**Student:** Two elastic blocks are bonded face to face and cut flush, so the cut edge meets the interface at a right angle on both sides. Does the stress at that corner blow up?

**Lecturer:** The elastic constants decide whether it can. With the two Dundurs parameters $\alpha$ and $\beta$, the corner admits a power-law stress singularity if $\alpha(\alpha-2\beta)>0$ and admits none if $\alpha(\alpha-2\beta)<0$. The load sets the amplitude of the singular field.

**Student:** "Admits" needs a definition, and so does the problem.

**Lecturer:** Here are the premises.

- Both solids are linear, homogeneous and isotropic, with shear moduli $\mu_1,\mu_2>0$ and Poisson ratios $0\le\nu_j\le\tfrac12$. The deformation is plane strain, so $\kappa_j=3-4\nu_j$ lies between 1 and 3.
- Polar coordinates $(r,\theta)$ start at the corner. Solid 1 fills $0<\theta<\pi/2$, solid 2 fills $-\pi/2<\theta<0$, and the interface is $\theta=0$.
- Traction and displacement are continuous across the interface. The edges $\theta=\pm\pi/2$ carry no traction, and there is no body force.

A power-law singularity is a nonzero field that satisfies these homogeneous conditions, with displacement varying as $r^p$ and $0<\mathrm{Re}\,p<1$. Its stress varies as $r^{p-1}$, which is unbounded at the corner. Its energy density varies as $r^{2\mathrm{Re}\,p-2}$, and with the area element $r\,dr\,d\theta$ the energy near the corner is finite because $\mathrm{Re}\,p>0$.

**Student:** Could such a field be a rigid motion with no stress at all?

**Lecturer:** No. A translation has $p=0$ and a rotation has $p=1$, and both lie outside the open strip.

**Student:** Then find the allowed $p$.

**Lecturer:** Use the Kolosov–Muskhelishvili representation. With $z=re^{i\theta}$ and analytic functions $\varphi,\psi$ in each solid, define
$$f=\varphi+z\,\overline{\varphi'}+\overline{\psi},\qquad 2\mu(u_x+iu_y)=\kappa\varphi-z\,\overline{\varphi'}-\overline{\psi}=(\kappa+1)\varphi-f .$$
The change of $f$ along an arc is, up to a factor of modulus one, the force transmitted across that arc. So $f$ is constant along a free edge. Since $f$ varies as $r^p$ with $p\ne0$, that constant is zero. For the same reason, continuous traction at the interface means $f_1=f_2$ there.

**Student:** The bars worry me. If $p$ is complex, conjugation turns $r^p$ into $r^{\bar p}$.

**Lecturer:** So keep both powers from the start:
$$\varphi=c\,z^p+\overline{c^*}\,z^{\bar p},\qquad \psi=d\,z^p+\overline{d^*}\,z^{\bar p},$$
with four independent complex numbers $c,c^*,d,d^*$ in each solid. Now collect the coefficient of $r^p$. In $f$ it is
$$f(\theta)=c\,e^{ip\theta}+p\,c^*e^{-i(p-2)\theta}+d^*e^{-ip\theta},$$
and in $\overline f$ it is the partner
$$f^*(\theta)=c^*e^{-ip\theta}+p\,c\,e^{i(p-2)\theta}+d\,e^{ip\theta}.$$
The rule for partners is to exchange starred and unstarred numbers and replace $i$ by $-i$, leaving $p$ alone. The coefficients of $r^{\bar p}$ are complex conjugates of these, so they add no further conditions.

**Student:** And for real $p$, where the two powers coincide?

**Lecturer:** Then $\varphi=(c+\overline{c^*})z^p$, and likewise for $\psi$. If a solution of the linear equations makes these sums vanish, multiply that solution by $i$. The sums become $2ic$ and $2id$, which do not all vanish for a nonzero solution. So a nonzero solution of the coefficient equations gives a real physical field in either case.

**Student:** Go on to the free edge of solid 1.

**Lecturer:** At $\theta=\pi/2$ we have $e^{-i(p-2)\pi/2}=-e^{-ip\pi/2}$. Setting $f=0$ gives
$$d_1^*=p\,c_1^*-c_1e^{i\pi p}.$$
Insert this into $f(0)=c_1+p\,c_1^*+d_1^*$:
$$f=(1-e^{i\pi p})\,c_1+2p\,c_1^* .$$
For solid 2 the edge is at $-\pi/2$, which changes the sign in the exponential:
$$f=(1-e^{-i\pi p})\,c_2+2p\,c_2^* .$$
Both expressions refer to $\theta=0$, and continuity of traction makes them the same $f$.

**Student:** Two unknowns and their partners in each solid. Solve for $c_1$.

**Lecturer:** Introduce
$$s=\sin^2\frac{\pi p}{2},\qquad q=\frac12\sin\pi p,\qquad k=s-p^2 .$$
Then $1-e^{i\pi p}=2(s-iq)$ and $s^2+q^2=s$. Together with its partner, the equation for solid 1 is a two-by-two system of determinant $4(s^2+q^2)-4p^2=4k$. For $k\neq0$ its solution, and that for solid 2, are
$$c_1=\frac{(s+iq)f-pf^*}{2k},\qquad c_2=\frac{(s-iq)f-pf^*}{2k}.$$

**Student:** You divided by $k$. What if $k$ vanishes at some complex $p$?

**Lecturer:** I'll return to that once the determinant is known. Continuity of displacement at $\theta=0$ is
$$\frac{(\kappa_1+1)c_1-f}{\mu_1}=\frac{(\kappa_2+1)c_2-f}{\mu_2}.$$
Write $e_j=(\kappa_j+1)/\mu_j$ and define the Dundurs parameters by
$$\alpha=\frac{e_2-e_1}{e_1+e_2},\qquad \beta=\frac{(\kappa_2-1)/\mu_2-(\kappa_1-1)/\mu_1}{e_1+e_2}.$$
With this convention $\alpha>0$ means that solid 1 is the stiffer one, measured by $1/e_j$.

**Student:** What if I number the solids the other way?

**Lecturer:** Both parameters change sign, and the product $\alpha(\alpha-2\beta)$ stays the same. Now $(\kappa_j-1)/\mu_j=e_j-2/\mu_j$, so
$$\frac1{\mu_1}-\frac1{\mu_2}=\frac{e_1+e_2}{2}(\beta-\alpha),\qquad e_1=\frac{e_1+e_2}{2}(1-\alpha),\qquad e_2=\frac{e_1+e_2}{2}(1+\alpha).$$
The displacement condition becomes
$$(1-\alpha)c_1-(1+\alpha)c_2=(\beta-\alpha)f .$$
From the solutions above, $c_1-c_2=iqf/k$ and $c_1+c_2=(sf-pf^*)/k$. Multiply by $k$ and use $k-s=-p^2$:
$$(iq-P)f+\alpha p f^*=0,\qquad P=\beta k+\alpha p^2 .$$
The partner equation is $\alpha p f+(-iq-P)f^*=0$. A nonzero pair $(f,f^*)$ exists if the determinant vanishes:
$$D(p)=(\beta k+\alpha p^2)^2-\alpha^2p^2+q^2=0 .$$

**Student:** And the division?

**Lecturer:** Go back to the four equations for $c_1,c_1^*,c_2,c_2^*$, before any division. Call the two-by-two matrices that give $(f,f^*)$ from each solid $M_1$ and $M_2$. For $k\ne0$ the four-by-four determinant factors as
$$\det M_1\,\det M_2\,\det\!\left[e_1M_1^{-1}-e_2M_2^{-1}-\left(\tfrac1{\mu_1}-\tfrac1{\mu_2}\right)\mathbf 1\right]
=16k^2\,\frac{(e_1+e_2)^2}{4k^2}\,D .$$
The powers of $k$ cancel, leaving $4(e_1+e_2)^2D(p)$. Both sides are analytic in $p$, so the equality also holds where $k=0$. The allowed exponents in the strip are therefore the zeros of $D$ there.

**Student:** That equation is transcendental. Where does a simple criterion come from?

**Lecturer:** From the ends of the interval $0<p<1$. Near $p=0$, both $k$ and $P$ are of order $p^2$, while $q^2=\pi^2p^2/4+\dots$. So
$$D(p)=\left(\frac{\pi^2}{4}-\alpha^2\right)p^2+\dots$$
Since $e_1,e_2>0$ gives $|\alpha|<1$, $D$ is positive just above $p=0$.

At $p=1$ we have $s=1$, $k=0$, $q=0$ and $P=\alpha$, so $D(1)=0$. This zero is the one that contains the rotation. For the slope, $k'(1)=-2$ and $P'(1)=2(\alpha-\beta)$, while $(q^2)'=0$:
$$D'(1)=4\alpha(\alpha-\beta)-2\alpha^2=2\alpha(\alpha-2\beta).$$
If this slope is positive, $D$ is negative just below $p=1$. By continuity it has a zero between 0 and 1. That is a singular field.

**Student:** That proves half of it. With a negative slope, $D$ is positive near both ends, but it could dip below zero in between. And you've said nothing about complex zeros.

**Lecturer:** Right, so count all zeros in the strip. First we need bounds on the parameters. Let $\rho_j=(\kappa_j-1)/(\kappa_j+1)$, which lies between 0 and $\tfrac12$. Then
$$\beta=\tfrac12\rho_2(1+\alpha)-\tfrac12\rho_1(1-\alpha),$$
which lies between $-(1-\alpha)/4$ and $(1+\alpha)/4$. Hence $|\alpha-4\beta|\le1$. It follows that
$$|\beta|=\tfrac14|\alpha-(\alpha-4\beta)|\le\tfrac12,\qquad |\alpha-\beta|=\tfrac14|3\alpha+(\alpha-4\beta)|\le1 .$$
Now replace $(\alpha,\beta)$ by $(t\alpha,t\beta)$ and raise $t$ from 0 to 1. The bounds hold for each $t$, and for $t>0$ the sign of $\alpha(\alpha-2\beta)$ does not change. The zeros of $D$ move continuously with $t$, counted with multiplicity. We have to see whether any can enter or leave the strip.

**Student:** They could come in from infinity.

**Lecturer:** In the closed strip, $|s|$ grows exponentially with $|\mathrm{Im}\,p|$ and $q^2=s(1-s)$. So $D/s^2\to t^2\beta^2-1$, uniformly in $t$, and this limit has modulus at least $\tfrac34$. All zeros in the closed strip therefore stay within a fixed rectangle.

**Student:** Then through the left side, $\mathrm{Re}\,p=0$.

**Lecturer:** Put $p=iy$ with real $y\neq0$ and let $v=\sinh^2(\pi y/2)$. Since $\sinh^2x\ge x^2$ and $\pi^2>8$, we have $v>2y^2$. Here $s=-v$ and $k=-(v-y^2)$, and I write $\alpha,\beta$ for their scaled values:
$$D(iy)=\left[(v-y^2)\beta+y^2\alpha\right]^2+\alpha^2y^2-v(1+v).$$
The bracket has modulus at most $\tfrac12(v-y^2)+y^2=\tfrac12(v+y^2)<v$, and $\alpha^2y^2<v$. So $D(iy)<v^2+v-v(1+v)=0$. The left side has its sole zero at $p=0$. That zero is double for each $t$, since the coefficient of $p^2$ is positive. A zero arriving there would raise the multiplicity, so none arrives or departs.

**Student:** And the right side?

**Lecturer:** Put $p=1+iy$. Then $s=1+v$, $q^2=-v(1+v)$ and $k=A-2iy$ with $A=v+y^2$. Also $p^2=1-y^2+2iy$, so
$$P=A\beta+(1-y^2)\alpha+2iy(\alpha-\beta).$$
Take the real part of $P^2-\alpha^2p^2+q^2$ and group the terms:
$$\mathrm{Re}\,D=\left[2\alpha\beta A-\alpha^2y^2-4y^2(\alpha-\beta)^2-v\right]+\left[(A\beta-\alpha y^2)^2-v^2\right].$$

**Student:** I see positive terms in both brackets.

**Lecturer:** They are outweighed. The first bracket equals
$$-v(1-2\alpha\beta)+y^2(10\alpha\beta-5\alpha^2-4\beta^2).$$
Because $2\alpha\beta\le1$ and $v>2y^2$, it is at most $y^2(-2+14\alpha\beta-5\alpha^2-4\beta^2)$. Complete the square:
$$14\alpha\beta-5\alpha^2-4\beta^2=-5\left(\alpha-\tfrac75\beta\right)^2+\tfrac{29}{5}\beta^2\le\tfrac{29}{20}.$$
So the first bracket is at most $-\tfrac{11}{20}y^2$, which is negative. In the second bracket,
$$|A\beta-\alpha y^2|=|v\beta+y^2(\beta-\alpha)|\le\tfrac12v+y^2<v,$$
so it is negative too. The right side has its sole zero at $p=1$. For $t>0$ that zero is simple, since $D'(1)=2t^2\alpha(\alpha-2\beta)\ne0$. A zero arriving there would make it at least double, so no zero crosses while $t>0$.

**Student:** You keep saying $t>0$. Something must happen at the start.

**Lecturer:** That is where the criterion is decided. At $t=0$, $D=\tfrac14\sin^2\pi p$, whose zeros are the integers, each double. For small $t>0$, the zeros in the closed strip must lie near 0 or near 1. The two near 0 stay at 0. Of the two near 1, one stays at 1. To find the other, divide $D$ by $p-1$:
$$\frac{D}{p-1}=2t^2\alpha(\alpha-2\beta)+\frac{\pi^2}{4}(p-1)+\dots$$
The omitted terms are of order $t^2(p-1)$ and $(p-1)^2$. By the implicit function theorem the other zero is real, and
$$p=1-\frac{8t^2}{\pi^2}\,\alpha(\alpha-2\beta)+\dots$$

**Student:** So its side of $p=1$ depends on the sign of the product!

**Lecturer:** Yes. If $\alpha(\alpha-2\beta)>0$, this zero starts inside the strip. No other zero enters and this one cannot leave, so at $t=1$ the strip contains exactly one zero. Since $D$ is real for real $p$, nonreal zeros come in conjugate pairs, and a single zero must be real. If $\alpha(\alpha-2\beta)<0$, the zero starts to the right of the strip, and the strip remains empty up to $t=1$. Hence
$$\boxed{\begin{aligned}\alpha(\alpha-2\beta)>0&:\ \text{one singular exponent, real, with } 0<p<1,\\ \alpha(\alpha-2\beta)<0&:\ \text{no power-law stress singularity.}\end{aligned}}$$

**Student:** So a large stiffness contrast alone does not settle it.

**Lecturer:** Not by the sign of $\alpha$ alone. For $\alpha>0$ the condition is $\alpha>2\beta$, and for $\alpha<0$ it is $\alpha<2\beta$. The parameter $\beta$ brings in the Poisson ratios.

The condition $\alpha>2\beta$ for positive $\alpha$ decides from which side $D(p)$ reaches its zero at $p=1$, plotted here for two values of $\beta$ with $\alpha=2/3$ held fixed. For $\beta=0$ the curve crosses zero inside the interval and comes up to $p=1$ from below, and the crossing is the singular exponent. For $\beta=2/5$ it stays positive between the ends, so the same $\alpha$ gives no singularity.

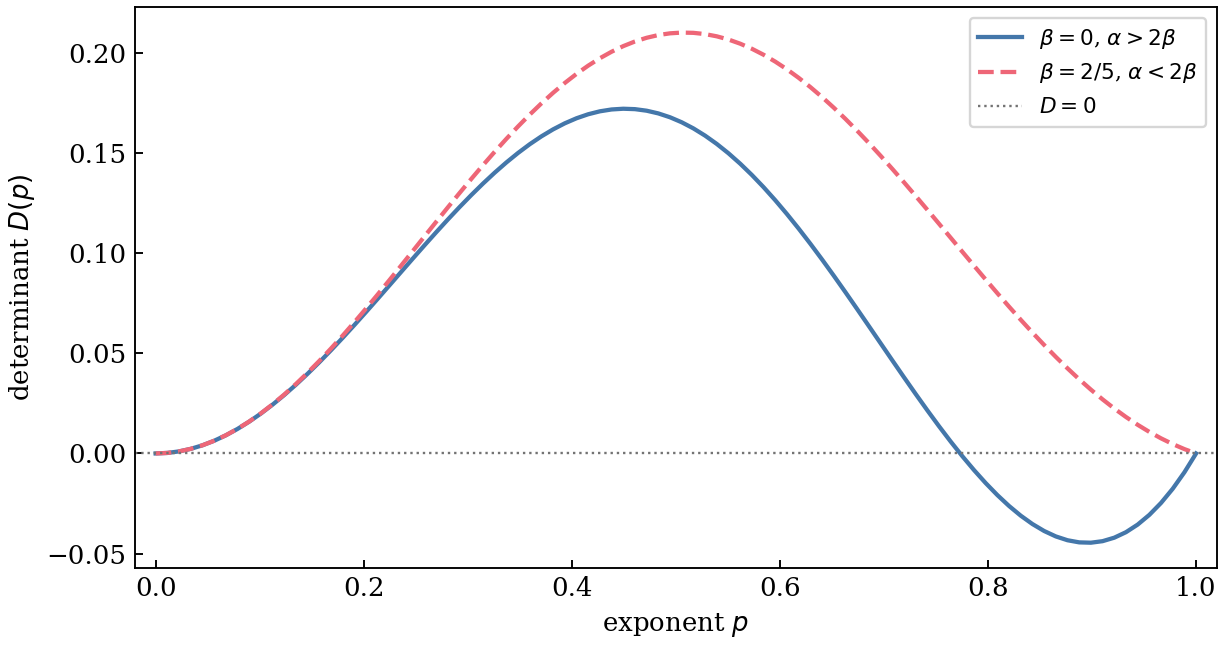

**Student:** Try it on a sawn edge: epoxy on silicon, cut flush through both.

**Lecturer:** Let silicon be solid 1 and epoxy solid 2. The derivation requires isotropic solids, so the model replaces the silicon crystal by an isotropic solid with its Voigt-averaged stiffness. The compiled values (Oses 2018) are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. The averages are
$$\mu_1=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad B_1=\frac{C_{11}+2C_{12}}{3},\qquad \nu_1=\frac{3B_1-2\mu_1}{2(3B_1+\mu_1)},$$
where $B_1$ is the bulk modulus. They give $\mu_1=$ 68.0 GPa and $\nu_1=$ 0.218. For the epoxy, take an assumed Young's modulus $E_2=$ 3 GPa and an assumed Poisson ratio $\nu_2=$ 0.35. Then $\mu_2=E_2/[2(1+\nu_2)]=$ 1.11 GPa.

**Student:** And the Dundurs parameters?

**Lecturer:** With $\kappa_1=$ 2.13 and $\kappa_2=$ 1.60, the definitions give

| Quantity | Value |
|---|---|
| $\alpha$ | 0.961 |
| $\beta$ | 0.219 |
The product $\alpha(\alpha-2\beta)=$ 0.503 is positive, so this model edge admits a singularity. Solving $D(p)=0$ between 0 and 1 gives $p=$ 0.700, and the stress of the singular field varies as $r^{-\lambda}$ with $\lambda=1-p=$ 0.300.

**Student:** What does that exponent do to the stress as I approach the corner?

**Lecturer:** Compare two distances along the same ray, 10000 nm and 1000 nm. Between them the singular stress grows by the factor
$$\left(\frac{r_b}{r_a}\right)^{1-p}=\ 2.00,$$
with $r_b$ the larger distance. The amplitude cancels from this ratio, so the factor is the same for any load that excites the singular field in this model.